Premises and claim

The object is a two-state system with orthonormal eigenstates s₁, s₂ of the measured observable. The apparatus has a separable Hilbert space and starts in a density operator W₀, pure or mixed. In a Stern–Gerlach magnet the object is the spin of an Ag atom, the apparatus is the centre-of-mass motion of the atom, and W₀ is a thermal state of that motion. There are four premises.

(a) Product start. The initial state is |ψ⟩⟨ψ| ⊗ W₀, with the same W₀ for every object state ψ.

(b) Unitary evolution. One unitary U, independent of ψ, acts on object and apparatus together.

(c) Pointer. Orthogonal projectors P₁, P₂ on the joint space, with P₁P₂ = 0, represent the two readings, and P₀ = 1 − P₁ − P₂ collects all others. A pointer eigenstate is a vector in the range of one of these three projectors.

(d) Certainty. The states ρᵢ = U(|sᵢ⟩⟨sᵢ| ⊗ W₀)U† obey tr(Pᵢρᵢ) = 1 for i = 1, 2.

For the input ψ = c₁s₁ + c₂s₂ with |c₁|² + |c₂|² = 1, define

ρ = U(|ψ⟩⟨ψ| ⊗ W₀)U†,  B = P₁ρP₂,  c₁c₂* = κ exp(iθ),  κ = |c₁c₂|.

The singular values of an operator Y are the eigenvalues of |Y| = √(Y†Y). The trace norm is ‖Y‖₁ = tr|Y|, the Hilbert–Schmidt norm is ‖Y‖₂ = √(tr Y†Y), and the trace distance of two states is half the trace norm of their difference. The claim is

‖B‖₁ = κ,  ‖B‖₂ = κ √(tr W₀²).  (1)

Every pointer eigenstate χ has P₁χ = 0 or P₂χ = 0, so P₁|χ⟩⟨χ|P₂ = 0. Any mixture σ of pointer eigenstates therefore obeys

P₁σP₂ = 0.  (2)

If c₁c₂ ≠ 0, equations (1) and (2) show that ρ is no such mixture, whichever decomposition into pure states is tried. Both derivations also show that the least trace distance from ρ to such a mixture is κ, and that it is reached at

ρ_mix = |c₁|²ρ₁ + |c₂|²ρ₂.

Derivation 1: evolving the eigenvectors of the apparatus state

Step 1. Decompose W₀. A density operator has a spectral decomposition

W₀ = Σₙ wₙ|n⟩⟨n|,  wₙ > 0,  Σₙ wₙ = 1,

with orthonormal vectors |n⟩; eigenvectors of eigenvalue zero are left out. Define

uₙ = U(s₁ ⊗ |n⟩),  vₙ = U(s₂ ⊗ |n⟩).

Since U preserves inner products,

⟨uₙ|uₗ⟩ = ⟨vₙ|vₗ⟩ = δₙₗ,  ⟨uₙ|vₗ⟩ = 0.  (3)

The calibration states are ρ₁ = Σₙ wₙ|uₙ⟩⟨uₙ| and ρ₂ = Σₙ wₙ|vₙ⟩⟨vₙ|.

Step 2. Pass certainty down to each vector. Premise (d) gives

0 = 1 − tr(P₁ρ₁) = Σₙ wₙ ‖(1 − P₁)uₙ‖².

No term is negative and each wₙ is positive, so each norm vanishes. The same argument applies to vₙ. Together with P₁P₂ = 0 this yields

P₁uₙ = uₙ,  P₂uₙ = 0,  P₂vₙ = vₙ,  P₁vₙ = 0.  (4)

In particular ρ_mix is a mixture of pointer eigenstates.

Step 3. Evolve the superposition. By linearity U(ψ ⊗ |n⟩) = c₁uₙ + c₂vₙ, so

ρ = Σₙ wₙ |c₁uₙ + c₂vₙ⟩⟨c₁uₙ + c₂vₙ|.

By (4), P₁ on the left selects c₁uₙ and P₂ on the right selects c₂vₙ:

B = c₁c₂* Σₙ wₙ |uₙ⟩⟨vₙ|.  (5)

Step 4. Read off the singular values. Equations (3) and (5) give

B†B = κ² Σₙ wₙ² |vₙ⟩⟨vₙ|.

The vₙ are orthonormal, so the singular values are κwₙ, apart from zeros. Hence

‖B‖₁ = κ Σₙ wₙ = κ,  ‖B‖₂² = κ² Σₙ wₙ² = κ² tr W₀².

This is (1). Phases that U attaches to uₙ and vₙ cannot make the terms of (5) cancel, because different terms connect mutually orthogonal pairs of vectors.

Step 5. Find the distance to the mixtures. Define the observable

A = Σₙ [exp(iθ)|uₙ⟩⟨vₙ| + exp(−iθ)|vₙ⟩⟨uₙ|].

It has eigenvalues ±1 on the vectors [exp(iθ)uₙ ± vₙ]/√2 and vanishes on their orthogonal complement, so its operator norm is 1. By (4), A = P₁AP₂ + P₂AP₁. Then (2) gives tr(Aσ) = 0 for every mixture of pointer eigenstates, whereas (5) gives

tr(Aρ) = tr[A(B + B†)] = 2κ Σₙ wₙ = 2κ.

Hölder's inequality now yields ‖ρ − σ‖₁ ≥ |tr[A(ρ − σ)]| = 2κ. The difference ρ − ρ_mix = B + B† has the eigenvalues ±κwₙ on the same vectors, so its trace norm is 2κ. The least trace distance is therefore κ.

Derivation 2: positivity and invariance of norms

This route works with whole operators and introduces no basis for the apparatus.

Step 1. Separate the interference term. For any operator Y of the object put Λ(Y) = U(Y ⊗ W₀)U†. The map Λ is linear and sends positive operators to positive operators. Define

X = c₁c₂*|s₁⟩⟨s₂| + c₁*c₂|s₂⟩⟨s₁|,  D = Λ(X).

Then ρ = ρ_mix + D. For real t, apply Λ to the positive operator |φ⟩⟨φ| with φ = tc₁s₁ + c₂s₂:

t²|c₁|²ρ₁ + tD + |c₂|²ρ₂ ≥ 0 for every real t.  (6)

Step 2. Locate D by positivity. By (d), the positive operator (1 − P₁)ρ₁(1 − P₁) has zero trace and so vanishes. For any vector x with P₁x = 0 it follows that ⟨x|ρ₁|x⟩ = 0, and, since ρ₁ is positive, that ρ₁x = 0. Thus ρ₁ = P₁ρ₁P₁, and likewise ρ₂ = P₂ρ₂P₂, which makes ρ_mix a mixture of pointer eigenstates.

The expectation value of (6) in such a vector x is

t⟨x|D|x⟩ + |c₂|²⟨x|ρ₂|x⟩ ≥ 0 for every real t.

A straight line that is nowhere negative has zero slope, so ⟨x|D|x⟩ = 0. This holds throughout the range of 1 − P₁, and the polarisation identity turns it into an operator equation. Exchanging the labels 1 and 2 gives a second one:

(1 − P₁)D(1 − P₁) = 0,  (1 − P₂)D(1 − P₂) = 0.

Of the nine blocks PⱼDPₖ, the first equation removes those with jk = 00, 02, 20, 22, and the second those with jk = 00, 01, 10, 11. The blocks 12 and 21 remain. Since P₁ρ_mix P₂ = 0, the block P₁DP₂ equals B, and

D = B + B†.  (7)

Step 3. Relate the norms. From P₂P₁ = 0 follows B² = 0, so (B + B†)² = BB† + B†B. The two terms are positive and act in the orthogonal sectors P₁ and P₂, so the square root can be taken term by term: |B + B†| = |B†| + |B|. An operator and its adjoint have the same nonzero singular values. Therefore

‖B + B†‖₁ = 2‖B‖₁,  ‖B + B†‖₂² = 2‖B‖₂².  (8)

Step 4. Evaluate the norms from the initial state. Direct multiplication gives X² = κ²·1 on the two-dimensional object space. Using U†U = 1,

D² = κ² U(1 ⊗ W₀²)U†,  |D| = κ U(1 ⊗ W₀)U†.

The identity of the object has trace 2, so

‖D‖₁ = 2κ,  ‖D‖₂² = 2κ² tr W₀².

Comparison with (7) and (8) gives ‖B‖₁ = κ and ‖B‖₂ = κ √(tr W₀²), which is (1).

Step 5. Find the distance to the mixtures. Let Π = P₁ + P₂, Z = P₁ − P₂ and Y = ρ − σ, where σ is any mixture of pointer eigenstates. Expanding the products and using (2),

½(ΠYΠ − ZYZ) = P₁YP₂ + P₂YP₁ = B + B†.

Neither Π nor Z has operator norm above 1, so the left side has trace norm at most ‖Y‖₁. With (8),

½‖ρ − σ‖₁ ≥ ‖B‖₁.  (9)

The right side is κ. For σ = ρ_mix the left side is ½‖D‖₁ = κ, so the bound is reached.

What each route assumes

Both routes use (a) to (d), and both need c₁c₂ ≠ 0 for the conclusion that ρ is no pointer mixture. Neither requires a finite-dimensional, pure or thermal apparatus state. Neither requires that the object stay in sᵢ, or that Pᵢ act on the apparatus alone. An environment may be counted as part of the apparatus, provided (a) to (d) hold for the enlarged system; ρ is then the state of that whole system. Both use U†U = 1 and neither uses UU† = 1, so an isometry would serve in place of U.

Derivation 1 assumes from its first step that the evolution acts linearly on state vectors and preserves their inner products. It needs the spectral decomposition of W₀, and it applies certainty to each eigenvector of nonzero weight. In return it supplies the singular vectors of B and an observable A whose mean separates ρ from every pointer mixture.

Derivation 2 assumes less in Steps 1 to 3: certainty, and a linear map Λ that sends states to states. Unitarity enters in Step 4. The route therefore also gives a result for nonunitary maps. With ψ± = [exp(iθ)s₁ ± s₂]/√2 one has X = κ(|ψ₊⟩⟨ψ₊| − |ψ₋⟩⟨ψ₋|), and (7) and (8) give

‖B‖₁ = κ · ½‖Λ(|ψ₊⟩⟨ψ₊|) − Λ(|ψ₋⟩⟨ψ₋|)‖₁ ≤ κ.  (10)

For κ > 0, the block vanishes if and only if the map sends ψ₊ and ψ₋ to the same final state. A unitary keeps the two final states orthogonal, so their trace distance is 1.

Premise (b) cannot simply be dropped. Let R = 1 − 2P₂ and 0 ≤ η ≤ 1, and follow U by the map

ρ → ½(1 + η)ρ + ½(1 − η)RρR.

This leaves ρ₁ and ρ₂ unchanged, so certainty survives, but it replaces B by ηB. At η = 0 the output is ρ_mix.

The certainty premise for an Ag atom in a Stern–Gerlach magnet

The assumed model is an atom of mass m with spin 1/2, moving along z with momentum p. Its magnetic moment along z is taken as +μ_B in s₁ and −μ_B in s₂, where μ_B is the Bohr magneton. The model couples this moment to the field component b₀ + bz for a time τ:

H = p²/(2m) − μ_B(b₀ + bz)S,  S = |s₁⟩⟨s₁| − |s₂⟩⟨s₂|,  U = exp(−iHτ/ħ).

S commutes with H, and the Heisenberg equation is dp/dt = (i/ħ)[H, p] = μ_B b S. The momentum is therefore shifted by +K for s₁ and by −K for s₂, with K = μ_B bτ > 0. The pointer is the sign of the momentum: P₁ projects on p > 0 and P₂ on p < 0.

Let W₀ be the thermal state at temperature T of a harmonic trap of angular frequency ω, switched off when the field is applied. With ξ = ħω/(k_B T), the weights are wₙ = [1 − exp(−ξ)] exp(−nξ) for n = 0, 1, 2, …, and a geometric sum gives

tr W₀² = tanh(ξ/2).

The momentum distribution of a thermal oscillator is a Gaussian of zero mean and variance Δ² = (mħω/2) coth(ξ/2). Each eigenstate thus misses its sector with probability

ε = ½ erfc[K/(√2 Δ)].

This is positive, so (d) must be replaced by tr(Pᵢρᵢ) ≥ 1 − ε. To find the effect on (1), define

M₁ = Σₙ √wₙ |uₙ⟩⟨n|,  M₂ = Σₙ √wₙ |vₙ⟩⟨n|,  M = c₁M₁ + c₂M₂.

By (3), which does not depend on (d), all three have Hilbert–Schmidt norm 1, and M₁M₂† has the singular values wₙ. Also ρ = MM†, so B = (P₁M)(P₂M)†. Put Eᵢ = PᵢM − cᵢMᵢ. Then

E₁ = −c₁(1 − P₁)M₁ + c₂P₁M₂.

The weakened premise gives ‖(1 − P₁)M₁‖₂ ≤ √ε and ‖P₁M₂‖₂ ≤ ‖(1 − P₂)M₂‖₂ ≤ √ε. Hence ‖E₁‖₂ ≤ (|c₁| + |c₂|)√ε ≤ √(2ε), and the same bound holds for E₂. Now

B − c₁c₂*M₁M₂† = E₁(P₂M)† + c₁M₁E₂†.

By Hölder's inequality each term on the right has trace norm at most √(2ε). The Hilbert–Schmidt norm does not exceed the trace norm, so the triangle inequality gives, with δ = √(8ε),

|‖B‖₁ − κ| ≤ δ,  |‖B‖₂ − κ √(tr W₀²)| ≤ δ.  (11)

Inequality (9) was derived without (d). The trace distance from ρ to every pointer mixture is therefore at least κ − δ.

Take m = 107 amu, T = 1 mK, b = 1000 T/m, τ = 0.05 ms and an assumed trap frequency ω/2π = 1 kHz. The model gives:

Thermal velocity spread: Δ/m = 0.279 m/s
Velocity shift: K/m = 2.61 m/s
Probability of a wrong reading: ε = 3.9 × 10⁻²¹
Bound in (11): δ = 1.8 × 10⁻¹⁰
Purity: tr W₀² = 2.40 × 10⁻⁵

For c₁ = c₂ = 1/√2, the trace norm of B is 1/2 and its Hilbert–Schmidt norm is ½√(tr W₀²), each to within δ; the latter is about 0.00245. Since δ < 1/2, the final state of the model atom is no mixture of pointer eigenstates.

Finally, let T → ∞ at fixed ω, with K raised in proportion to Δ so that δ stays fixed. Then tr W₀² → 0, and the upper bound on ‖B‖₂ from (11) falls to δ, while the trace distance to every pointer mixture remains at least κ − δ.

The lower bound κ − δ on ‖B‖₁ stays at 1/2 far above T = ħω/k_B = 48 nK, the temperature around which κ √(tr W₀²), and with it the upper bound on ‖B‖₂, falls away. Both bounds come from (11) and are plotted against T for c₁ = c₂ = 1/√2, with m, ω and, this time, K held at the values of the example. Above a few mK the thermal spread Δ is no longer small against K, so δ grows and both bounds loosen, which is why the limit T → ∞ needs a rising K.

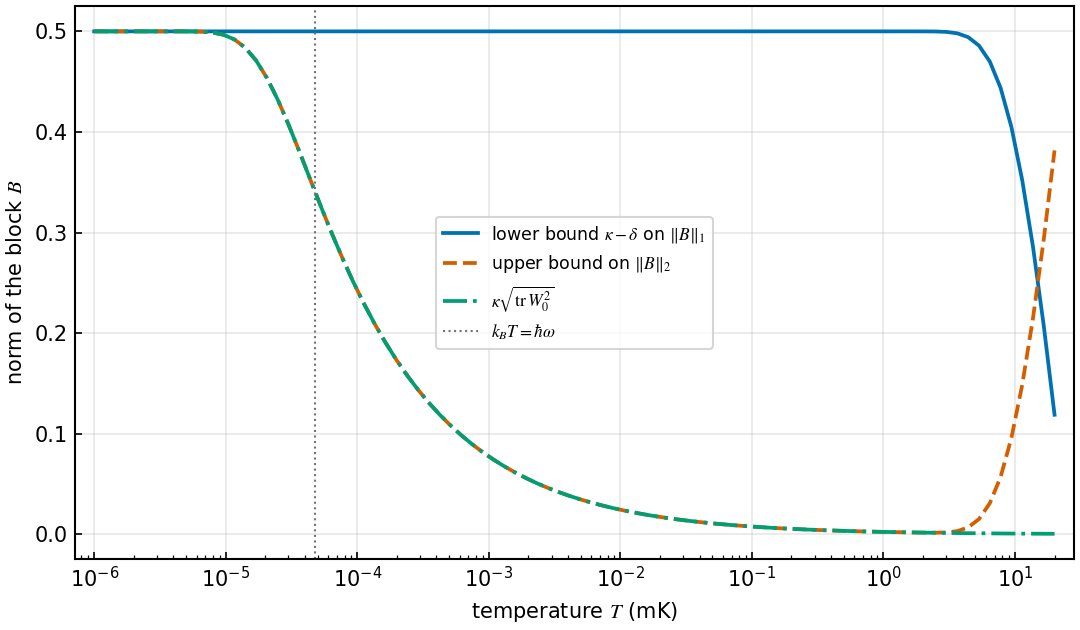

